# Absolute energies of the polar faces of zincblende ZnO from a wedge

**Conventions.** I put Zn at the origin of the cubic cell (edge $a$) and O at $\frac a4(1,1,1)$. The bonds from a Zn atom then point along $[111]$, $[1\bar1\bar1]$, $[\bar11\bar1]$ and $[\bar1\bar11]$. The opposite directions are the bonds from an O atom.

A slab cut parallel to (111) therefore exposes a Zn face on one side and an O face on the other, and its energy contains the sum of two different surface energies. I want the Zn face alone.

My body is a triangular prism, infinite and periodic along $[1\bar10]$ with period $\ell=a/\sqrt2$. Its base is $(00\bar1)$ and its two side facets are $(111)$ and $(\bar1\bar11)$. The twofold rotation $(x,y,z)\to(-x,-y,z)$ maps the set of Zn bonds onto itself and exchanges the two facets. They are both Zn faces and share one energy $\gamma_{111}$ if I terminate them alike.

Every broken Zn bond is closed by a pseudo-hydrogen atom P. Zn brings $2/4=1/2$ electron to each bond and O brings $6/4=3/2$, so P on Zn must bring $3/2$. All energies of Zn faces below belong to faces passivated in this way.

For a body with total energy $E$ per period I use the excess

$$\Omega=E-\sum_i\mu_iN_i,\qquad i=\mathrm{Zn,\,O,\,P},\qquad \mu_{\rm Zn}+\mu_{\rm O}=E_{\rm bulk},$$

where $E_{\rm bulk}$ is the bulk energy per ZnO unit. The last condition is equilibrium with the bulk crystal.

The base energy comes from a (001) slab with Zn layers on both sides. The operation $(x,y,z)\to(y,-x,-z)$ also maps the Zn bonds onto themselves, and it exchanges the two slab faces. With area $A$ per face and a slab thick enough for its faces not to interact,

$$\gamma_{001}=\frac{\Omega_{\rm slab}}{2A}.$$

**Claim.** For two wedges of different size, with the same period and the same edges,

$$\boxed{\;\gamma_{111}=\frac{\Delta E-\sum_i\mu_i\,\Delta N_i-\gamma_{001}\,\Delta A_{001}}{\sqrt3\,\Delta A_{001}}\;}$$

Here $\Delta$ means large minus small, and $A_{001}$ is the base area per period.

## Route 1: excess energies and a closed surface

I first get the areas. For any closed surface the divergence theorem, applied to a constant vector field, gives $\sum_f A_f\mathbf n_f=0$ with outward unit normals. The end sections of one period cancel each other, which leaves

$$A_{001}\begin{pmatrix}0\\0\\-1\end{pmatrix}+\frac{A_1}{\sqrt3}\begin{pmatrix}1\\1\\1\end{pmatrix}+\frac{A_2}{\sqrt3}\begin{pmatrix}-1\\-1\\1\end{pmatrix}=0 .$$

The first component gives $A_1=A_2$. The third gives $2A_1/\sqrt3=A_{001}$, so each facet has the area

$$A_1=A_2=\frac{\sqrt3}{2}A_{001}.$$

Next the energy. The interior contributes $E_{\rm bulk}-\mu_{\rm Zn}-\mu_{\rm O}=0$ per ZnO unit. I take the remaining excess to consist of one term per face, proportional to its area, and a term $\ell\eta$ from the three edges, where $\eta$ is their summed energy per length and does not depend on the size:

$$\Omega=\gamma_{001}A_{001}+2\gamma_{111}\frac{\sqrt3}{2}A_{001}+\ell\eta .$$

I write this for both wedges and subtract. The edge term drops out:

$$\Delta E-\sum_i\mu_i\Delta N_i=\left(\gamma_{001}+\sqrt3\,\gamma_{111}\right)\Delta A_{001}.$$

Solving for $\gamma_{111}$ gives the claim.

## Route 2: counting bonds on the lattice

Now I use neither the closure relation nor a postulated surface energy. I build the wedge from atomic rows along $[1\bar10]$, each with one atom per period.

**The atoms.** The lowest Zn layer has $n$ rows, spaced by $a/\sqrt2$ along $[110]$. Each Zn layer above it is higher by $a/2$, shifted by half a spacing, and one row shorter. Between successive Zn layers with $n-j$ and $n-j-1$ rows lies an O layer with $n-j-1$ rows. Hence

$$N_{\rm Zn}=\sum_{j=0}^{n-1}(n-j)=\frac{n(n+1)}2,\qquad N_{\rm O}=\frac{n(n-1)}2 .$$

Every O atom has its four Zn neighbours. The number of Zn bonds left for P is

$$N_{\rm P}=4N_{\rm Zn}-4N_{\rm O}=4n .$$

Of these, $2n$ point down from the base and $n$ point out of each facet. A base cell has two such bonds and a facet cell has one, so *the base and each facet all have $n$ surface cells*.

The electrons fit as well: $2N_{\rm Zn}+6N_{\rm O}+\frac32N_{\rm P}=4n^2+4n$, which is two for each of the $4N_{\rm O}+N_{\rm P}$ bonds.

**The energy.** I write $E$ as a sum of atomic energies $e_i$, each fixed by the surroundings of the atom within a finite range. Zn and O atoms give a quarter of $e_i-\mu_i$ to each of their four bonds, and a P atom gives all of it to its one bond. Deep inside, a bond then carries

$$\tfrac14\left(e_{\rm Zn}+e_{\rm O}-\mu_{\rm Zn}-\mu_{\rm O}\right)=0 .$$

Bonds near a face but far from the edges repeat from cell to cell. Let their sum per cell be $\sigma_{001}$ on the base and $\sigma_{111}$ on a facet. Once the wedge is large compared with the range, going from $n$ to $n+1$ inserts one such cell into each of the three faces and leaves the surroundings of the edges as they were. So

$$\Omega(n)=n\left(\sigma_{001}+2\sigma_{111}\right)+\kappa,$$

with $\kappa$ independent of $n$. Two sizes give

$$\sigma_{111}=\frac12\left(\frac{\Delta\Omega}{\Delta n}-\sigma_{001}\right).$$

The right-hand side contains total energies of wedges and of the (001) slab, so the way I shared energy among bonds has no influence on $\sigma_{111}$.

**The areas.** The surface cells are spanned by lattice vectors:

$$a_{001}=\left|\tfrac a2(1,\bar1,0)\times\tfrac a2(1,1,0)\right|=\frac{a^2}2,\qquad a_{111}=\left|\tfrac a2(1,\bar1,0)\times\tfrac a2(0,1,\bar1)\right|=\frac{\sqrt3\,a^2}4 .$$

With $\gamma=\sigma/(\text{cell area})$, $\Delta A_{001}=a_{001}\Delta n$ and $a_{111}=\frac{\sqrt3}2a_{001}$,

$$\gamma_{111}=\frac{\Delta\Omega-\sigma_{001}\Delta n}{2a_{111}\Delta n}=\frac{\Delta\Omega-\gamma_{001}\Delta A_{001}}{\sqrt3\,\Delta A_{001}},$$

which is the claim again.

The counts also give the dependence on the reservoir. At fixed $\mu_{\rm P}$ and fixed structures, $N_{\rm Zn}-N_{\rm O}=n$ makes $\Omega(n)$ fall by $n$ per unit of $\mu_{\rm Zn}$. The slab has one surplus Zn per cell, shared by two faces, so $\partial\sigma_{001}/\partial\mu_{\rm Zn}=-\frac12$ and therefore $\partial\sigma_{111}/\partial\mu_{\rm Zn}=-\frac14$.

## A check I can do by hand

I take a pair model: $-u$ for each Zn–O bond, $-w$ for each nearest Zn–Zn or O–O pair, $-t$ for each Zn–P bond. Then $E_{\rm bulk}=-4u-12w$, and counting pairs in the wedge gives

$$E(n)=-2n(n-1)u-(6n^2-10n+5)w-4nt,$$
$$\Omega(n)=n\left(4w-4t-\mu_{\rm Zn}-4\mu_{\rm P}\right)-5w .$$

The edges contribute $-5w$. The (001) slab gives $\sigma_{001}=w-2t-\frac12\mu_{\rm Zn}-2\mu_{\rm P}$, and the wedge formula then yields

$$\sigma_{111}=\tfrac32w-t-\tfrac14\mu_{\rm Zn}-\mu_{\rm P}.$$

For the O face I exchange the roles of Zn and O in the wedge and in its base, with a passivator P′ of bond energy $-t'$:

$$\sigma'_{111}=\tfrac32w-t'-\tfrac14\mu_{\rm O}-\mu_{\rm P'}.$$

The sum of the two must be the excess of a polar (111) slab, which I can count separately. Per cell, the slab lacks one Zn–O bond and six like pairs relative to the bulk, and it has one passivator on each side:

$$\Omega_{\rm polar}=u+6w-t-t'-\mu_{\rm P}-\mu_{\rm P'} .$$

Inserting $\mu_{\rm Zn}+\mu_{\rm O}=-4u-12w$ into $\sigma_{111}+\sigma'_{111}$ reproduces this.

**Numbers for the model.** For the length scale I assume that the zincblende form has the same volume per ZnO unit as wurtzite, whose compiled lattice constants are 3.25 Å and 5.207 Å (arXiv:1206.3780). The hexagonal cell holds two units and the cubic cell four, so $a^3=\sqrt3\,a_{\rm w}^2c_{\rm w}$ and $a=$ 4.57 Å.

The energies are assumed parameters, counted from separated atoms: $u=$ 1.6 eV, $w=$ 0.06 eV, $t=$ 2.0 eV, $\mu_{\rm Zn}=$ −1.2 eV and $\mu_{\rm P}=$ −1.8 eV. I compare $n=$ 6 with $n=$ 9.

| quantity | value |
|---|---|
| $\Delta N_{\rm Zn},\ \Delta N_{\rm O},\ \Delta N_{\rm P}$ | 24, 21, 12 |
| $\Delta E$ | −172.8 eV |
| $\sum_i\mu_i\Delta N_i$ | −174.72 eV |
| $\Delta A_{001}$ | 31.3 Å² |
| $\gamma_{001}$ | 24.9 meV/Å² |
| $\gamma_{111}$ | 21.0 meV/Å² |

If I use the smaller wedge alone and ignore its edges, I get 18.3 meV/Å². This is too low, because the edge term $-5w$ has been booked on the facets. These energies belong to the pair model.

The estimate from a single wedge climbs towards the two-wedge value as the wedge grows, but stays below it over the whole range shown. Plotted is $\gamma_{111}$ in the pair model against the number $n$ of rows in the lowest Zn layer, with $a$, $u$, $w$, $t$, $\mu_{\rm Zn}$ and $\mu_{\rm P}$ fixed at the values above; only integer $n$ correspond to actual wedges. The gap closes only as $1/n$, because the edge term stays constant while the facet area grows in proportion to $n$.

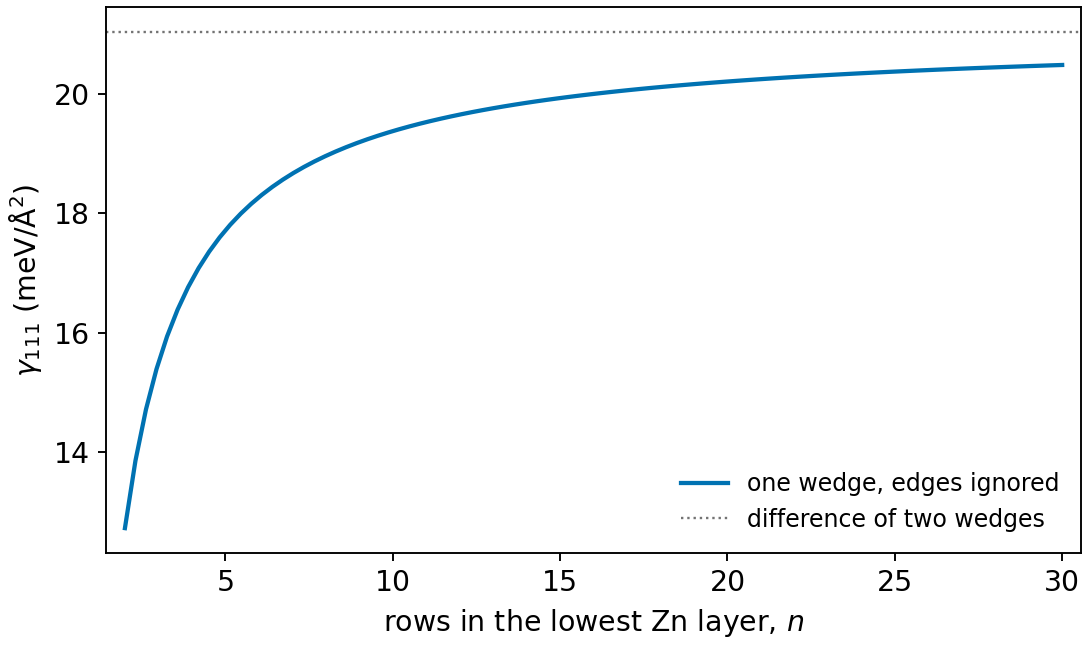

## What each route assumes

**Both routes** need:

- bulk equilibrium, $\mu_{\rm Zn}+\mu_{\rm O}=E_{\rm bulk}$;
- the same $\mu_i$ in the wedge and in the slab that supplies $\gamma_{001}$;
- the same termination on both facets, and on the base and the slab faces;
- edges of the same structure in both wedges, and the same period $\ell$.

**Route 1** assumes that the excess splits into area terms and a size-independent edge term. It needs no atomic positions.

**Route 2** derives that split instead of assuming it. Its price is a stronger microscopic premise: atomic energies of finite range, fourfold bonded Zn and O, and faces that repeat with the smallest surface cell. Relaxed positions are allowed as long as they too depend on surroundings within the finite range.

Both premises make $\Omega$ linear in $n$. With three consecutive sizes I can test this consequence:

$$\Omega(n+1)-2\Omega(n)+\Omega(n-1)=0 .$$

A non-zero result means that at least one premise fails for those wedges.